# Gutowsky–Holm line shape and coalescence in symmetric two-site exchange

## Statement

A spin jumps at random between two equally populated sites whose resonance frequencies differ by $\Delta\nu$. Let $k$ be the jump rate in each direction and $\omega$ the angular frequency measured from the mean of the two resonances. With $d=\pi\Delta\nu$, the sites resonate at $\omega=+d$ and $\omega=-d$. Under premises P1–P5 below, the following results hold.

**Line shape.** The absorption spectrum, normalised to unit area, is

$$
I(\omega)=\frac{1}{\pi}\,\frac{2kd^2}{(\omega^2-d^2)^2+4k^2\omega^2}. \tag{1}
$$

Its second moment is $d^2$ for every $k>0$.

**Maxima.** For $2k^2<d^2$ the spectrum has a minimum at $\omega=0$ and two maxima at $\omega=\pm\omega_m$, where

$$
\omega_m^2=d^2-2k^2. \tag{2}
$$

For $2k^2\ge d^2$ it has a single maximum, at $\omega=0$.

**Coalescence.** The two maxima merge at the rate

$$
k_c=\frac{d}{\sqrt2}=\frac{\pi\,\Delta\nu}{\sqrt2}, \tag{3}
$$

which is 2.22 times $\Delta\nu$. At this rate the full width at half maximum, in ordinary frequency, equals $\Delta\nu$.

**Limits.** For $k/d\to0$ the spectrum consists of two Lorentzian lines, each of full width $k/\pi$ in ordinary frequency. For $k/d\to\infty$ it is one Lorentzian line of full width $\pi\Delta\nu^2/(2k)$.

A single flat-topped line at $k=k_c$ separates the doublets from the narrowed lines in the figure, which shows the line shape (1) at fixed $d$ for $k/k_c=1/5$, $1/2$, $1$, $2$ and $4$. As the jump rate rises towards $k_c$, the two lines broaden and their maxima move inward from the site resonances at $\omega=\pm d$. Beyond $k_c$ the merged line becomes narrower and taller while its area stays the same.

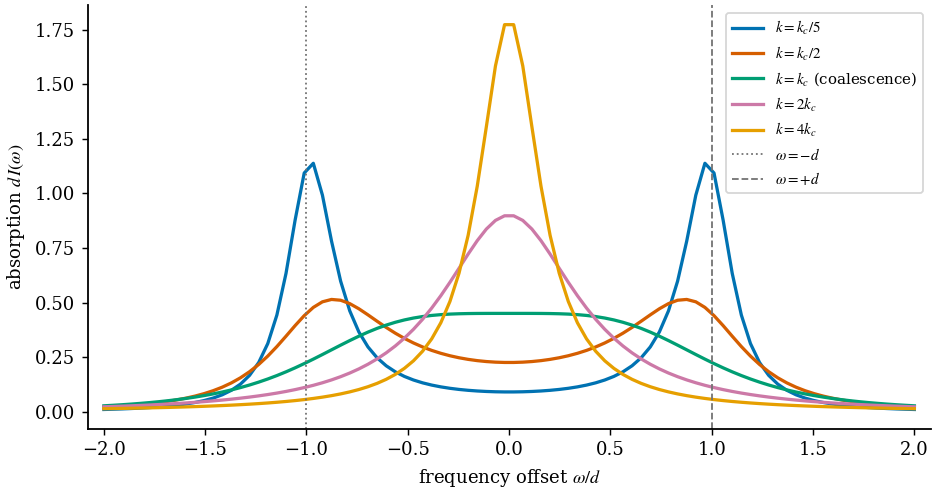

## Premises and conventions

**P1. Spins and sites.** The sample is an ensemble of independent spins $1/2$ in a static magnetic field along $z$. Each spin occupies site A or site B. In site $j$ its Hamiltonian is $H_j=\hbar\omega_jS_z$, with $\omega_A=\omega_0+d$, $\omega_B=\omega_0-d$ and $\omega_0>d>0$. Spin operators are dimensionless, and $S_+=S_x+iS_y$. The separation in ordinary frequency is $\Delta\nu=(\omega_A-\omega_B)/2\pi=d/\pi$.

**P2. Jumps.** The site occupation is a stationary Markov process. In a short interval $\delta t$ a spin changes site with probability $k\,\delta t$, where $k>0$. This probability is the same in both directions and is independent of the spin state and of earlier jumps.

**P3. Sudden transfer.** A jump takes no time and leaves the spin state unchanged.

**P4. No other broadening.** There is no further transverse relaxation, and there is no spread of $\omega_0$, $d$ or $k$ over the ensemble.

**P5. Signal and spectrum.** At $t=0$ the spins in both sites have the same transverse polarisation. The signal $G(t)$ is the ensemble average of $S_+$ in the frame rotating at $\omega_0$, scaled so that $G(0)=1$. The spectrum is defined by

$$
I(\omega)=\frac1\pi\,\operatorname{Re}\int_0^\infty G(t)\,e^{-i\omega t}\,\mathrm dt . \tag{4}
$$

With this sign convention, a signal $e^{i\omega't}$ gives a line at $\omega=\omega'$.

These premises define the range of validity. They place no restriction on the ratio $k/d$.

By P2 the site populations obey $\dot p_A=-kp_A+kp_B=-\dot p_B$. Their stationary values are $p_A=p_B=1/2$. The mean residence time in a site is $1/k$, whereas a population difference decays at the rate $2k$. Throughout, $k$ is the one-way rate, measured in $\mathrm{s^{-1}}$ and carrying no factor $2\pi$.

## Derivation

### 1. The Bloch–McConnell equations

Between jumps a spin evolves under the Hamiltonian of its site. The commutator $[S_z,S_+]=S_+$ and the Heisenberg equation give

$$
\frac{\mathrm d\langle S_+\rangle}{\mathrm dt}=\frac{i}{\hbar}\langle[H_j,S_+]\rangle=i\omega_j\langle S_+\rangle .
$$

In the rotating frame the transverse polarisation is $\langle S_+\rangle e^{-i\omega_0t}$. It precesses at $+d$ in site A and at $-d$ in site B.

Let $m_A(t)$ and $m_B(t)$ be the contributions to $G(t)$ from the spins that occupy A and B at time $t$. Then $G=m_A+m_B$. Equal populations and P5 give $m_A(0)=m_B(0)=1/2$.

During $\delta t$ a fraction $k\,\delta t$ of the spins in each site leaves it. By P2 the departing spins are an unbiased sample of that site, so they carry the same fraction of its polarisation. By P3 they deliver this polarisation unchanged to the other site. The spins that stay in A acquire the phase factor $1+id\,\delta t$ to first order. Therefore

$$
m_A(t+\delta t)=(1-k\,\delta t)(1+id\,\delta t)\,m_A(t)+k\,\delta t\,m_B(t)+O(\delta t^2).
$$

Double jumps, and the precession of the transferred spins during the interval, enter at order $\delta t^2$. The equation for B follows by exchanging the labels and reversing the sign of $d$. Subtracting the values at time $t$, dividing by $\delta t$ and letting $\delta t\to0$ gives the Bloch–McConnell equations

$$
\begin{aligned}
\dot m_A&=(id-k)\,m_A+k\,m_B,\\
\dot m_B&=k\,m_A-(id+k)\,m_B .
\end{aligned} \tag{5}
$$

### 2. The signal

Introduce the difference $V=m_A-m_B$. Adding and subtracting the two equations (5) gives

$$
\dot G=id\,V,\qquad \dot V=id\,G-2kV, \tag{6}
$$

with $G(0)=1$ and $V(0)=0$. The jump rate is absent from the first equation because a jump conserves the total polarisation. Exchange acts on the signal through the difference $V$, which precession creates and jumps destroy.

Differentiating the first equation and inserting the second eliminates $V$:

$$
\ddot G+2k\dot G+d^2G=0,\qquad G(0)=1,\quad \dot G(0)=0. \tag{7}
$$

The trial solution $e^{st}$ requires $s^2+2ks+d^2=0$, with roots

$$
s_\pm=-k\pm\sqrt{k^2-d^2}.
$$

For $k<d$, put $\Omega=\sqrt{d^2-k^2}$. The solution that meets both initial conditions is

$$
G(t)=e^{-kt}\left(\cos\Omega t+\frac{k}{\Omega}\sin\Omega t\right). \tag{8}
$$

For $k=d$ the solution is $G=e^{-kt}(1+kt)$. For $k>d$, with $\kappa=\sqrt{k^2-d^2}$, it is $G=e^{-kt}[\cosh\kappa t+(k/\kappa)\sinh\kappa t]$.

Both roots have negative real parts in every case: the real part is $-k$ for $k\le d$, and $\kappa<k$ for $k>d$. Hence $G$ and $V$ decay exponentially, and the integral (4) converges for all real $\omega$.

### 3. The line shape

Define the Laplace transform $\tilde G(s)=\int_0^\infty G(t)e^{-st}\,\mathrm dt$, and $\tilde V(s)$ likewise. By step 2 both exist for $\operatorname{Re}s\ge0$. Integration by parts turns $\dot G$ into $s\tilde G-1$ and $\dot V$ into $s\tilde V$, so that (6) becomes

$$
s\tilde G-1=id\,\tilde V,\qquad (s+2k)\tilde V=id\,\tilde G .
$$

The second equation gives $\tilde V=id\,\tilde G/(s+2k)$. The first then reads $[s+d^2/(s+2k)]\,\tilde G=1$, and

$$
\tilde G(s)=\frac{s+2k}{s^2+2ks+d^2}. \tag{9}
$$

By (4), $\pi I(\omega)=\operatorname{Re}\tilde G(i\omega)$. Setting $s=i\omega$ and multiplying numerator and denominator by the complex conjugate of the denominator gives

$$
\tilde G(i\omega)=\frac{(2k+i\omega)(d^2-\omega^2-2ik\omega)}{D(\omega)},\qquad
D(\omega)=(\omega^2-d^2)^2+4k^2\omega^2 .
$$

The real part of the numerator is $2k(d^2-\omega^2)+2k\omega^2=2kd^2$. Thus $I=2kd^2/(\pi D)$, which is (1). The two squares in $D$ cannot vanish together, so $I$ is finite and positive. It is also even in $\omega$.

### 4. Area and second moment

Define

$$
J_0=\int_0^\infty\frac{\mathrm d\omega}{D(\omega)},\qquad J_2=\int_0^\infty\frac{\omega^2\,\mathrm d\omega}{D(\omega)} .
$$

The denominator satisfies $D(d^2/\omega)=d^4D(\omega)/\omega^4$. The substitution $\omega\to d^2/\omega$ in $J_0$ therefore gives $J_2=d^2J_0$. Adding these two equal quantities and dividing the numerator and denominator of the integrand by $\omega^2$ yields

$$
2d^2J_0=\int_0^\infty\frac{(1+d^2/\omega^2)\,\mathrm d\omega}{(\omega-d^2/\omega)^2+4k^2}
=\int_{-\infty}^{\infty}\frac{\mathrm dy}{y^2+4k^2}=\frac{\pi}{2k},
$$

where $y=\omega-d^2/\omega$ increases monotonically over the whole real line. Hence $J_0=\pi/(4kd^2)$ and $J_2=\pi/(4k)$. Since $I$ is even,

$$
\int_{-\infty}^\infty I\,\mathrm d\omega=\frac{4kd^2}{\pi}J_0=1,\qquad
\int_{-\infty}^\infty\omega^2I\,\mathrm d\omega=\frac{4kd^2}{\pi}J_2=d^2. \tag{10}
$$

Exchange redistributes the intensity while preserving its area and its second moment.

### 5. The maxima

The numerator of (1) is independent of $\omega$, so the maxima of $I$ are the minima of $D$. With the abbreviation $b=2k^2-d^2$,

$$
D=\omega^4+2b\,\omega^2+d^4,\qquad D'=4\omega(\omega^2+b),\qquad D''=12\omega^2+4b. \tag{11}
$$

If $b<0$, the derivative vanishes at $\omega=0$ and at $\omega^2=-b$. At the origin $D''=4b<0$, so $I$ has a minimum there. At the other two points $D''=-8b>0$, so $I$ has maxima at $\omega^2=d^2-2k^2$. This proves (2).

If $b\ge0$, the derivative $D'$ has the sign of $\omega$. Then $I$ decreases monotonically on both sides of a single maximum at the origin.

The change from two maxima to one occurs at $b=0$, that is, at $k=d/\sqrt2$. As $k$ approaches this value from below, $\omega_m$ tends continuously to zero. This proves (3).

Below coalescence, the separation of the maxima in ordinary frequency is $\delta\nu=2\omega_m/2\pi$. Equations (2) and (3) give this separation and, by inversion, the rate that belongs to a given separation:

$$
\delta\nu=\Delta\nu\sqrt{1-\frac{k^2}{k_c^2}},\qquad
k=\frac{\pi}{\sqrt2}\sqrt{\Delta\nu^2-\delta\nu^2}. \tag{12}
$$

The depth of the central minimum follows from $D(0)=d^4$ and $D(\omega_m)=d^4-b^2=d^4-\omega_m^4$:

$$
\frac{I(0)}{I(\omega_m)}=1-\left(\frac{\delta\nu}{\Delta\nu}\right)^4. \tag{13}
$$

### 6. The merged line

For $k\ge k_c$ the maximum lies at the origin, and the half-height points $\pm\omega_h$ satisfy $D(\omega_h)=2d^4$. By (11) this is the quadratic equation $\omega_h^4+2b\,\omega_h^2-d^4=0$ in $\omega_h^2$. Its positive root gives the full width at half maximum in ordinary frequency, $W=2\omega_h/2\pi$:

$$
W=\frac1\pi\left(\sqrt{b^2+d^4}-b\right)^{1/2}. \tag{14}
$$

The bracket equals $d^4/(\sqrt{b^2+d^4}+b)$, which decreases as $b$ grows. The merged line therefore narrows monotonically with increasing jump rate.

At coalescence $b=0$, and (1) and (14) reduce to

$$
I(\omega)=\frac{\sqrt2}{\pi}\,\frac{d^3}{\omega^4+d^4},\qquad W=\frac d\pi=\Delta\nu .
$$

The top of this line is flat, in the sense that its first three derivatives vanish at $\omega=0$.

Coalescence of the maxima differs from coincidence of the roots $s_\pm$, which occurs at $k=d=\sqrt2\,k_c$. In the interval $k_c\le k<d$ the signal (8) still oscillates, although the spectrum has a single maximum.

### 7. Slow and fast exchange

For slow exchange, examine the neighbourhood of $\omega=d$ by writing $\omega=d+kx$. Then

$$
D=k^2\left[x^2(2d+kx)^2+4(d+kx)^2\right].
$$

As $k/d\to0$ at fixed $x$, the ratio $D/(4k^2d^2)$ tends to $1+x^2$, so that $kI\to1/[2\pi(1+x^2)]$. The neighbourhood of $\omega=-d$ follows by symmetry. In terms of $\omega$ the limiting form is

$$
I(\omega)\simeq\frac{1}{2\pi}\left[\frac{k}{(\omega-d)^2+k^2}+\frac{k}{(\omega+d)^2+k^2}\right]. \tag{15}
$$

Each Lorentzian has area $1/2$ and half width $k$ in angular frequency, the inverse of the residence time. Its full width in ordinary frequency is $k/\pi$.

For fast exchange, put $\Gamma=d^2/(2k)$ and $\omega=\Gamma x$. Then $D=(\Gamma^2x^2-d^2)^2+d^4x^2$. As $k/d\to\infty$ the ratio $\Gamma/d$ tends to zero, so at fixed $x$ we have $D/d^4\to1+x^2$ and $\Gamma I\to1/[\pi(1+x^2)]$. The limiting form is

$$
I(\omega)\simeq\frac1\pi\,\frac{\Gamma}{\omega^2+\Gamma^2},\qquad
W\simeq\frac{\Gamma}{\pi}=\frac{\pi\,\Delta\nu^2}{2k}. \tag{16}
$$

This limit is taken at fixed $\omega/\Gamma$. At fixed $k$ and large $|\omega|$, the full shape (1) falls as $\omega^{-4}$, which keeps the second moment (10) finite. All parts of the statement are now proved.

## Coalescence with an additional line width

Replace P4 by the premise that the transverse polarisation also relaxes at a rate $r=1/T_2$, the same in both sites. Each equation (5) gains a term $-rm_j$. The signal is multiplied by $e^{-rt}$, and the spectrum becomes $I_r(\omega)=\operatorname{Re}\tilde G(r+i\omega)/\pi$, with $\tilde G$ given by (9).

Write $u=\omega^2$ and define

$$
Q=r^2+2kr+d^2,\qquad a=(r+2k)Q,\qquad \beta=4(r+k)^2-2Q .
$$

The denominator of (9) is now $Q-u+2i(r+k)\omega$. Taking the real part as in step 3 and differentiating gives

$$
\pi I_r=\frac{a+ru}{u^2+\beta u+Q^2},\qquad
\pi\frac{\mathrm dI_r}{\mathrm du}=\frac{C-2au-ru^2}{(u^2+\beta u+Q^2)^2},
$$

where $C=rQ^2-a\beta$. Inserting $a$ and $\beta$ gives $C/Q=(3r+4k)Q-4(r+2k)(r+k)^2$. With $Q=r(r+2k)+d^2$ and the identity $4(r+k)^2-r(3r+4k)=(r+2k)^2$, this simplifies to

$$
C=Q\left[(3r+4k)d^2-(r+2k)^3\right].
$$

The numerator $C-2au-ru^2$ decreases monotonically and without bound for $u\ge0$. There are thus two maxima when $C>0$ and one when $C\le0$. The coalescence condition is

$$
(r+2k)^3=(3r+4k)\,d^2, \tag{17}
$$

which returns (3) at $r=0$. At the point $r=0$, $k=k_c$, the difference between the left and right sides has the partial derivatives $3d^2$ with respect to $r$ and $8d^2$ with respect to $k$. By the implicit function theorem the coalescence rate is

$$
k_c(r)=\frac{d}{\sqrt2}-\frac{3r}{8}+O\!\left(\frac{r^2}{d}\right). \tag{18}
$$

A small additional width therefore makes the maxima merge at a lower jump rate.

## Numerical illustration: EPR of a reorienting defect in a semiconductor

Consider a model point defect in a semiconductor that carries one unpaired electron and jumps between two equivalent configurations. Its $g$ tensor is axial, with assumed principal values $g_\parallel$ = 2.002 and $g_\perp$ = 2.008. The tensor axis lies along $x$ in configuration A and along $z$ in configuration B, and a mirror plane of the host interchanges the two. The model has no magnetic nuclei, and its jumps are taken to obey P2 and P3. All the results below belong to this model.

The spectrum is taken as a function of frequency at a fixed field $B_0$ = 0.34 T along $z$. This direction is a principal axis of the $g$ tensor in both configurations. The Zeeman Hamiltonian $\mu_B\,\mathbf B\cdot\mathbf g\cdot\mathbf S$, with $\mu_B$ the Bohr magneton, is then $g_\perp\mu_BB_0S_z$ in A and $g_\parallel\mu_BB_0S_z$ in B, as P1 requires. Hence

$$
\frac{\omega_0}{2\pi}=\frac{(g_\perp+g_\parallel)\mu_BB_0}{2h},\qquad
\Delta\nu=\frac{(g_\perp-g_\parallel)\mu_BB_0}{h}.
$$

The spectrum is centred at 9.54 GHz, and the static splitting is $\Delta\nu$ = 28.6 MHz. This gives $d$ = 8.97 × 10⁷ rad/s and, by (3), a coalescence rate $k_c$ = 6.34 × 10⁷ s⁻¹. The mean residence time at coalescence is 15.8 ns.

Let the jump rate follow an Arrhenius law with an assumed prefactor $k_0$ = 1.0 × 10¹² s⁻¹ and an assumed barrier $E_a$ = 0.1 eV. With $k_B$ the Boltzmann constant,

$$
k=k_0\,e^{-E_a/k_BT},\qquad T=\frac{E_a}{k_B\ln(k_0/k)} .
$$

The maxima then merge at 120.1 K. The table follows the spectrum through this point, using (12) and (13) for the doublet and (14) for the merged line.

| $k/k_c$ | $k$ (s⁻¹) | $T$ (K) | $\delta\nu$ (MHz) | $I(0)/I(\omega_m)$ | $W$ (MHz) |
|---|---|---|---|---|---|
| 1/10 | 6.34 × 10⁶ | 97.0 | 28.4 | 0.0199 | – |
| 1/2 | 3.17 × 10⁷ | 112.0 | 24.7 | 0.438 | – |
| 9/10 | 5.71 × 10⁷ | 118.8 | 12.4 | 0.964 | – |
| 1 | 6.34 × 10⁷ | 120.1 | 0 | 1 | 28.6 |
| 2 | 1.27 × 10⁸ | 129.3 | – | – | 11.5 |
| 10 | 6.34 × 10⁸ | 157.6 | – | – | 2.03 |

In the first row, the slow-exchange form (15) assigns each line a width of 2.02 MHz. In the last row, the fast-exchange form (16) gives 2.02 MHz, within one percent of the value from (14). The signal oscillates until $k$ reaches $d$ at 124.5 K, which is 4.5 K above the coalescence temperature.

Finally, add an assumed transverse relaxation time $T_2$ = 500 ns. The root of (17) is then $k$ = 6.27 × 10⁷ s⁻¹, lower than $k_c$ by 1.2 percent. The linear term of (18) reproduces this shift to within one percent of its size. The coalescence temperature of the model defect falls by 0.15 K.